## Appendix. Warren–Averbach separation of size and strain

### Conventions and premises

The scattering vector has length $q=2\sin\theta/\lambda$, where $2\theta$ is the scattering angle and $\lambda$ the wavelength. A Bragg reflection from planes of spacing $d$ then lies at $q=g=1/d$, and position within the line is measured by $s=q-g$. The $z$ axis points along the diffraction vector of the reflection. Four premises are used throughout.

1. Scattering is kinematical, and different coherent domains add in intensity. The profile is free of background, instrumental broadening and angle-dependent intensity factors.
2. Each domain is convex and consists of identical orthogonal cells of edge $a$ along $z$, without stacking faults. The cells are displaced rigidly from a mean lattice common to the diffracting domains, and $u$ is the $z$ component of the displacement. The reflections along $z$ have $g=h/a$ with integer $h$. A uniform strain is included in $a$, so it shifts the line and does not appear in $u$.
3. The line is narrow, $|s|\ll g$. The structure factor $F$ is taken as constant across it, and the phase due to a displacement is given its value at the Bragg point, $2\pi gu$.
4. The profile $I(s)$ is the intensity integrated over the plane normal to $z$ at height $g+s$ in reciprocal space, the integral covering one transverse reciprocal cell.

### Problem 1. Fourier coefficients of a line

*Show that each cosine coefficient of $I(s)$ is the product of a size factor, independent of the order $h$, and an average over strains.*

**Solution.** Label the cells by integers $(m_1,m_2,m)$, with $m$ counting along $z$. Let $h_1$ and $h_2$ be the transverse components of the scattering vector in reciprocal-lattice units. A cell contributes the amplitude

$$F\exp\{2\pi i\,[h_1m_1+h_2m_2+(g+s)ma+gu]\}.$$

The term $gma=hm$ is an integer and drops out. The intensity of a domain is a double sum over cells, in which a pair carries the factor $\exp[2\pi i(h_1\Delta m_1+h_2\Delta m_2)]$. Integration of $h_1$ and $h_2$ over unit intervals removes every pair with $\Delta m_1\neq0$ or $\Delta m_2\neq0$. The remaining pairs lie in one row of cells along $z$, called a column, and

$$I(s)\propto\sum_{\text{columns}}\ \sum_{m,m'}\exp\{2\pi i\,[s(m'-m)a+g(u_{m'}-u_m)]\}.$$

For a pair with $m'-m=n>0$, define the Fourier length $L$ and the strain averaged over that length by

$$L=na,\qquad \epsilon_L=\frac{u_{m+n}-u_m}{L}.$$

Let $N_n$ be the number of such pairs in all columns, $N_0$ the number of cells, and $\langle\dots\rangle$ the average over the $N_n$ pairs. The terms with $-n$ are the complex conjugates of those with $n$. Adding the two and dividing by $N_0$ gives

$$I(s)\propto1+2\sum_{n\ge1}\left[A(L,g)\cos2\pi sL-B(L,g)\sin2\pi sL\right],$$

with $B=A_S\langle\sin(2\pi gL\epsilon_L)\rangle$ and

$$A(L,g)=A_S(L)\,\langle\cos(2\pi gL\epsilon_L)\rangle,\qquad A_S(L)=\frac{N_n}{N_0}.\tag{1}$$

The size coefficient $A_S$ counts pairs and contains no $g$. Because the average is taken over the pairs that exist at separation $L$, the factorization needs no statistical independence of size and strain. By the orthogonality of the cosines, the coefficients follow from the profile as

$$A(L,g)=\frac{\int I(s)\cos(2\pi sL)\,ds}{\int I(s)\,ds},\tag{2}$$

where both integrals run over $|s|\le1/(2a)$. This normalization makes $A(0,g)=1$.

### Problem 2. The size coefficient

*Express $A_S$ through the distribution of column lengths, and show how it yields their mean.*

**Solution.** A column of $N$ cells has length $D=Na$. It contains $N-n$ pairs at separation $n$ if $N>n$, and none otherwise. Take the columns to be long compared with $a$, and treat $D$ and $L$ as continuous. If $p(D)\,dD$ is the fraction of columns with lengths in $dD$, and $\bar D$ is the mean length, then

$$A_S(L)=\frac1{\bar D}\int_L^\infty(D-L)\,p(D)\,dD.\tag{3}$$

All columns have the same cross-section, so $\bar D$ is an area-weighted mean of the domain thickness along $z$. Differentiating once gives $A_S'=-\bar D^{-1}\int_L^\infty p\,dD$, and hence

$$A_S'(0)=-\frac1{\bar D},\qquad A_S''(L)=\frac{p(L)}{\bar D}.$$

The tangent at the origin therefore meets the $L$ axis at $\bar D$. Since $p\ge0$, the curve is convex and lies on or above that tangent. The chord through the origin value and one further point gives the length

$$D_{\rm ch}=\frac{L}{1-A_S(L)}\ge\bar D,\tag{4}$$

which tends to $\bar D$ as $L\to0$.

Two distributions are used below. For exponentially distributed lengths, Eq. (3) gives $A_S=e^{-L/\bar D}$. For a distribution that vanishes at zero length, the substitution $D=L+z$ in Eq. (3) gives

$$p(D)=\frac{4D}{\bar D^2}\,e^{-2D/\bar D},\qquad A_S(L)=\left(1+\frac L{\bar D}\right)e^{-2L/\bar D}.\tag{5}$$

### Problem 3. The strain factor

*Let $\epsilon_L$ have zero mean and a finite sixth moment. Expand $\ln A$ through order $g^4L^4$, and treat Gaussian strains without expansion.*

**Solution.** Write $k=2\pi gL$ and $v_L=\langle\epsilon_L^2\rangle$. The Taylor series of the cosine gives

$$\langle\cos k\epsilon_L\rangle=1-\frac{k^2}{2}v_L+\frac{k^4}{24}\langle\epsilon_L^4\rangle+O(k^6).$$

In $\ln(1+y)=y-y^2/2+\dots$, the square of the quadratic term contributes $-k^4v_L^2/8$. The quartic terms therefore combine into $k^4\kappa_4/24$, where

$$\kappa_4=\langle\epsilon_L^4\rangle-3v_L^2$$

is the fourth cumulant of a variable with zero mean. Restoring $k$ gives

$$\ln A(L,g)=\ln A_S(L)-2\pi^2g^2L^2\langle\epsilon_L^2\rangle+\frac23\pi^4g^4L^4\kappa_4+O(g^6L^6).\tag{6}$$

The cosine is even, so no odd moment enters, even when the distribution is asymmetric. Dropping the quartic and higher terms leaves the Warren–Averbach relation

$$\boxed{\ln A(L,g)=\ln A_S(L)-2\pi^2g^2L^2\langle\epsilon_L^2\rangle}\tag{7}$$

To measure the size of the dropped terms, introduce the dimensionless variable and the excess kurtosis

$$x=2\pi^2g^2L^2v_L,\qquad\gamma=\frac{\kappa_4}{v_L^2}.$$

For a distribution of fixed shape, Eq. (6) reads $\ln(A/A_S)=-x+\gamma x^2/6+O(x^3)$. Equation (7) is thus the limit of small $x$, that is, of small $gL\sqrt{v_L}$. The quartic term has the magnitude $|\gamma|x/6$ relative to the quadratic one.

A Gaussian density $P(\epsilon)$ with zero mean obeys $\epsilon P=-v_L\,dP/d\epsilon$. For $\Phi(k)=\langle\cos k\epsilon_L\rangle$, integration by parts then gives

$$\frac{d\Phi}{dk}=-\langle\epsilon_L\sin k\epsilon_L\rangle=-kv_L\Phi.$$

With $\Phi(0)=1$, the solution is $\Phi=\exp(-k^2v_L/2)=e^{-x}$. For Gaussian $\epsilon_L$, Eq. (7) therefore holds without remainder at every $g$ and $L$.

### Problem 4. Separation with two orders

*Two orders $g_1<g_2$ of one set of planes are recorded from the same domains. Solve Eq. (7) for size and strain, and find the error caused by $\kappa_4$.*

**Solution.** The two orders share their columns and their displacements, so they share $A_S$ and the distribution of $\epsilon_L$. Let $A_i=A(L,g_i)$, both taken to be positive. At fixed $L$, Eq. (7) is a straight line in $g^2$, with intercept $\ln A_S$ and slope $-2\pi^2L^2v_L$. Denote by a hat the estimates obtained from the line through the two points:

$$\hat v_L=\frac{\ln(A_1/A_2)}{2\pi^2L^2(g_2^2-g_1^2)},\qquad\ln\hat A_S=\frac{g_2^2\ln A_1-g_1^2\ln A_2}{g_2^2-g_1^2}.\tag{8}$$

For $g_2=2g_1$ these become

$$\hat v_L=\frac{\ln(A_1/A_2)}{6\pi^2g_1^2L^2},\qquad\hat A_S=\frac{A_1^{4/3}}{A_2^{1/3}}.\tag{9}$$

Now insert Eq. (6) into Eq. (8). The quartic term enters the slope through $(g_2^4-g_1^4)/(g_2^2-g_1^2)=g_1^2+g_2^2$. It enters the intercept through $(g_2^2g_1^4-g_1^2g_2^4)/(g_2^2-g_1^2)=-g_1^2g_2^2$. To this order,

$$\hat v_L=v_L-\frac{\pi^2}{3}L^2(g_1^2+g_2^2)\,\kappa_4,\qquad\ln\hat A_S=\ln A_S-\frac23\pi^4L^4g_1^2g_2^2\,\kappa_4.$$

For $g_2=2g_1$, with $x_1$ the value of $x$ at the lower order, the errors are

$$\frac{\hat v_L}{v_L}=1-\frac56\gamma x_1+O(x_1^2),\qquad\ln\frac{\hat A_S}{A_S}=-\frac23\gamma x_1^2+O(x_1^3).\tag{10}$$

A positive fourth cumulant lowers both estimates at small $x_1$. The relative error of the strain estimate is of first order in $x_1$, and that of the size coefficient is of second order. Two orders supply two numbers for two unknowns at each $L$, so they leave no test of the linearity in $g^2$.

### Problem 5. Dependence of the strain on the Fourier length

*Let the local strain $e(z)=du/dz$ be a stationary random function with zero mean, independent of the column length, with covariance $\langle e(z)e(z')\rangle=\epsilon_0^2\exp(-|z-z'|/\xi)$. Find $v_L$, and determine how strain affects the initial slope of $A$.*

**Solution.** Stationarity and independence of the column length allow the pair average to be replaced by the average over the random function. By definition $\epsilon_L=L^{-1}\int_0^Le(z)\,dz$. Its mean square is a double integral of the covariance, in which a separation $z$ occurs with weight $2(L-z)$:

$$v_L=\frac{2\epsilon_0^2}{L^2}\int_0^L(L-z)\,e^{-z/\xi}\,dz=2\epsilon_0^2\,\frac{f(t)}{t^2},\tag{11}$$

$$t=\frac L\xi,\qquad f(t)=t-1+e^{-t}.$$

As $L\to0$, $f\to t^2/2$ and $v_L\to\epsilon_0^2$, so $\epsilon_0$ is the local root-mean-square strain. The exponential in the integral does not exceed 1, which gives $v_L\le\epsilon_0^2$. The expansion variable is

$$x=4\pi^2g^2\epsilon_0^2\xi^2f(t),\tag{12}$$

and it increases with $L$ because $f'=1-e^{-t}>0$.

The inequality $0\le1-\cos y\le y^2/2$, applied to Eq. (1), gives

$$0\le1-\frac{A}{A_S}\le2\pi^2g^2L^2\epsilon_0^2.$$

Strain with a finite $\epsilon_0$ thus changes $A$ by at most a term of order $L^2$. The initial slope is $-1/\bar D$ for every order of reflection, whether or not the strain is Gaussian.

For Gaussian strain and $L\gg\xi$, Eq. (12) gives $\ln(A/A_S)\to-4\pi^2g^2\epsilon_0^2\xi\,(L-\xi)$. This is linear in $L$, as is $\ln A_S$ for exponentially distributed columns. A linear decay of $\ln A$ at large $L$ can therefore come from either source, and the factor $g^2$ distinguishes them.

### Problem 6. A non-Gaussian strain in closed form

*Let the strain be Gaussian within each class of columns, with variance $wv_L$. The factor $w$ is constant along a column, independent of its length, and distributed over the columns with density $e^{-w}$ for $w\ge0$. Find the error of Eq. (9) at any $x_1$.*

**Solution.** The first two moments of $w$ are 1 and 2. The overall variance is therefore still $v_L$, while $\langle\epsilon_L^4\rangle=3v_L^2\langle w^2\rangle=6v_L^2$. It follows that $\kappa_4=3v_L^2$ and $\gamma=3$. Averaging the Gaussian factor $e^{-wx}$ over $w$ gives

$$\frac{A}{A_S}=\int_0^\infty e^{-w}e^{-wx}\,dw=\frac1{1+x}.\tag{13}$$

The logarithm is $-x+x^2/2-\dots$, in agreement with Eq. (6), and this series converges for $x<1$. The higher order has $x=4x_1$, so Eq. (9) yields

$$\frac{\hat v_L}{v_L}=\frac1{3x_1}\ln\frac{1+4x_1}{1+x_1},\qquad\frac{\hat A_S}{A_S}=\left[\frac{1+4x_1}{(1+x_1)^4}\right]^{1/3}.\tag{14}$$

Expansion gives $\hat v_L/v_L=1-5x_1/2+\dots$ and $\ln(\hat A_S/A_S)=-2x_1^2+\dots$, which is Eq. (10) with $\gamma=3$. The radius of convergence of both series is $x_1=1/4$.

The signs of the errors persist beyond the expansion. The first ratio in Eq. (14) can be written as

$$\frac{\hat v_L}{v_L}=\frac13\int_1^4\frac{dr}{1+rx_1},$$

which is below 1 and decreases as $x_1$ grows. The second ratio is below 1 because $(1+x_1)^4>1+4x_1$ for $x_1>0$.

### Problem 7. Elastic anisotropy and the choice of reflections

*Relate $\epsilon_0$ to the stress fluctuation in a cubic crystal. Then decide whether the 111 and 200 reflections of TiN can take the place of two orders in Eq. (8).*

**Solution.** Model the local stress fluctuation as a traceless symmetric tensor $\tau_{ij}$, referred to the cubic axes. Expand it in five orthonormal tensors $E_\alpha$. Two are diagonal, $\mathrm{diag}(1,-1,0)/\sqrt2$ and $\mathrm{diag}(1,1,-2)/\sqrt6$. The other three are shears with entries $1/\sqrt2$ in positions $ij$ and $ji$. Assume that the five coefficients are uncorrelated, with zero mean and a common variance $\tau_0^2$. The root-mean-square von Mises stress $\sigma$ of the fluctuation is defined by

$$\sigma^2=\frac32\sum_{ij}\langle\tau_{ij}^2\rangle=\frac{15}{2}\tau_0^2.$$

By Hooke's law, a diagonal coefficient produces strain with the modulus $C_{11}-C_{12}$, and a shear coefficient with the modulus $2C_{44}$. The strain along a unit vector $\boldsymbol\nu$ weights each coefficient with $\boldsymbol\nu\cdot E_\alpha\boldsymbol\nu$. Put $\Gamma=\nu_1^2\nu_2^2+\nu_2^2\nu_3^2+\nu_3^2\nu_1^2$, so that $\sum_i\nu_i^4=1-2\Gamma$. The squared weights of the diagonal tensors sum to $\sum_i\nu_i^4-\frac13=\frac23(1-3\Gamma)$, and those of the shears sum to $2\Gamma$. Adding the variances gives

$$\epsilon_0^2(\boldsymbol\nu)=\frac4{45}\sigma^2\left[\frac{1-3\Gamma}{(C_{11}-C_{12})^2}+\frac{3\Gamma}{(2C_{44})^2}\right].\tag{15}$$

Along $[100]$, $\Gamma=0$, and along $[111]$, $\Gamma=1/3$. Therefore

$$\sigma=\frac{3\sqrt5}{2}(C_{11}-C_{12})\,\epsilon_0[100],\qquad\rho\equiv\frac{\epsilon_0[111]}{\epsilon_0[100]}=\frac{C_{11}-C_{12}}{2C_{44}}.\tag{16}$$

Suppose that both directions have the same $A_S$ and that the strain moments stay bounded as $L\to0$. With a cubic mean lattice, $g_{111}^2:g_{200}^2=3:4$. Inserting Eq. (6) for each reflection into Eq. (8) gives, as $L\to0$,

$$\hat v_L\to4\epsilon_0^2[100]-3\epsilon_0^2[111]=(4-3\rho^2)\,\epsilon_0^2[100].$$

The compiled values for rock-salt TiN are $C_{11}$ = 625 GPa, $C_{12}$ = 165 GPa and $C_{44}$ = 163 GPa (listed by Wang et al. 2016, temperature not stated). They give $\rho$ = 1.41 and $4-3\rho^2$ = −1.97. In this stress model the 111–200 pair returns a negative mean-square strain, even for Gaussian strains. The 200–400 pair probes a single direction and is free of this error.

### Problem 8. The 200 and 400 lines of a sputtered TiN coating

*Represent a sputtered TiN coating by a model with the following assumed parameters: lattice parameter $a$ = 0.42 nm, mean column length $\bar D$ = 20 nm with the distribution of Eq. (5), local strain $\epsilon_0$ = 0.30 % along a cube axis, and correlation length $\xi$ = 5 nm. Both lines are recorded with the diffraction vector along the coating normal. Compute their coefficients for Gaussian strain (coating G) and for the mixture of Problem 6 (coating M).*

**Solution.** Both reflections come from the domains that have a cube axis along the normal, so the premise of Problem 4 is met. They lie at $g_1=2/a$ = 4.76 nm⁻¹ and $g_2=4/a$ = 9.52 nm⁻¹. Equation (12) becomes $x_1=Kf(L/\xi)$, with $K=4\pi^2g_1^2\epsilon_0^2\xi^2$ = 0.201.

Take separations of $n$ = 5, 10, 20 and 40 cells. Equations (5), (11) and (12) give the quantities that the two coatings share. These numbers, and all that follow, belong to the model.

| $L$ (nm) | $A_S$ | $\sqrt{v_L}$ (%) | $x_1$ |
|---|---|---|---|
| 2.1 | 0.8957 | 0.280 | 0.0155 |
| 4.2 | 0.7950 | 0.263 | 0.0547 |
| 8.4 | 0.6130 | 0.235 | 0.175 |
| 16.8 | 0.3429 | 0.195 | 0.482 |

For coating G the coefficients are $A_1=A_Se^{-x_1}$ and $A_2=A_Se^{-4x_1}$. For coating M they are $A_1=A_S/(1+x_1)$ and $A_2=A_S/(1+4x_1)$.

| $L$ (nm) | G, 200 | G, 400 | M, 200 | M, 400 |
|---|---|---|---|---|
| 2.1 | 0.8819 | 0.8418 | 0.8820 | 0.8433 |
| 4.2 | 0.7527 | 0.6387 | 0.7538 | 0.6522 |
| 8.4 | 0.5149 | 0.3050 | 0.5219 | 0.3610 |
| 16.8 | 0.2117 | 0.0498 | 0.2313 | 0.1171 |

Since $e^x>1+x$ for $x>0$, the coefficients of M exceed those of G, although the two coatings have the same column lengths and the same mean-square strain.

### Problem 9. Separating size and strain in the coating

*Treat the coefficients of Problem 8 as data and apply Eq. (9). For coating M, find the range of $L$ in which the root-mean-square strain is recovered within 5 %.*

**Solution.** Each pair of coefficients gives one value of $\hat A_S$ and one of $\hat v_L$.

| $L$ (nm) | G, $\hat A_S$ | G, $\sqrt{\hat v_L}$ (%) | M, $\hat A_S$ | M, $\sqrt{\hat v_L}$ (%) |
|---|---|---|---|---|
| 2.1 | 0.8957 | 0.280 | 0.8953 | 0.275 |
| 4.2 | 0.7950 | 0.263 | 0.7910 | 0.247 |
| 8.4 | 0.6130 | 0.235 | 0.5902 | 0.197 |
| 16.8 | 0.3429 | 0.195 | 0.2903 | 0.134 |

For coating G the estimates reproduce $A_S$ and $\sqrt{v_L}$ in every row. This includes the last, where the 400 line has $x$ = 1.93, because the Gaussian case requires no small parameter.

For coating M both estimates are too low, as Eq. (14) requires. In the first row $\hat v_L$ falls short by 3.72 %, and the fourth-cumulant term $5x_1/2$ predicts 3.88 %. In the last row $\hat v_L$ falls short by 52.9 % and $\hat A_S$ by 15.3 %. That row lies outside the range of the cumulant series, whose limit $4x_1=1$ is reached at $L$ = 10.6 nm.

Setting $\sqrt{\hat v_L/v_L}$ equal to 0.95 in Eq. (14) gives $x_1$ = 0.0437. Equation (12) converts this to $L$ = 3.70 nm. The error grows with $x_1$, and $x_1$ grows with $L$, so the 5 % criterion is met at all shorter lengths.

The estimate for coating M starts from the true strain at small $L$ and then falls away below it, as the figure shows. The curves give $\sqrt{\hat v_L}$ from the 200–400 pair for $\epsilon_0$ = 0.30 % and $\xi$ = 5 nm, with the estimate for G coinciding with $\sqrt{v_L}$. The fourth-cumulant term of Eq. (10) follows M closely up to the 5 % limit at 3.70 nm, but greatly overstates the deficit by 10.6 nm, where the series ceases to converge.

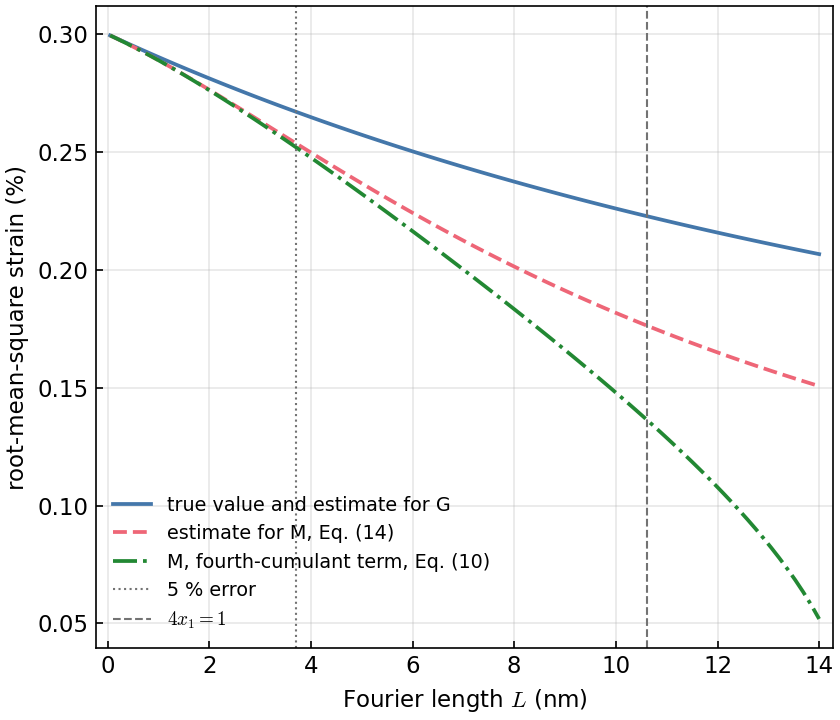

### Problem 10. Column length, correlation length and microstress

*From the first two rows of the separated data, estimate $\bar D$, $\xi$, $\epsilon_0$ and $\sigma$ for both coatings. Assume that the elastic constants of Problem 7 apply to the domains.*

**Solution.** The column length is estimated by the chord (4), with $\hat A_S$ at $L$ = 2.10 nm. The second row has twice this Fourier length, so Eq. (11) gives

$$\frac{\hat v_{2L}}{\hat v_L}=\frac{f(2t)}{4f(t)},\qquad\xi=\frac Lt,\qquad\epsilon_0^2=\frac{t^2\,\hat v_L}{2f(t)}.$$

The first equation is solved numerically for $t$, the other two give $\xi$ and $\epsilon_0$, and Eq. (16) gives $\sigma$.

| Quantity | Model value | From G | From M |
|---|---|---|---|
| Column length (nm) | 20.00 | 20.13 | 20.05 |
| $v_{2L}/v_L$ | 0.882 | 0.882 | 0.807 |
| $\xi$ (nm) | 5.00 | 5.00 | 2.68 |
| $\epsilon_0$ (%) | 0.300 | 0.300 | 0.311 |
| $\sigma$ (GPa) | 4.63 | 4.63 | 4.80 |

For coating G the strain parameters are recovered, and the excess of the column length over $\bar D$ is that of the chord in Eq. (4).

For coating M the deficit of $\hat v_L$ grows with $L$, so the ratio $\hat v_{2L}/\hat v_L$ is too small. The Gaussian analysis reads this steeper decline as a shorter correlation length, and its extrapolation to $L=0$ overestimates $\epsilon_0$ even though both values of $\hat v_L$ are too low. In this model coating the 200–400 separation gives the mean column length within 1 % and the local strain and microstress within 5 %, while it underestimates the correlation length by more than a third.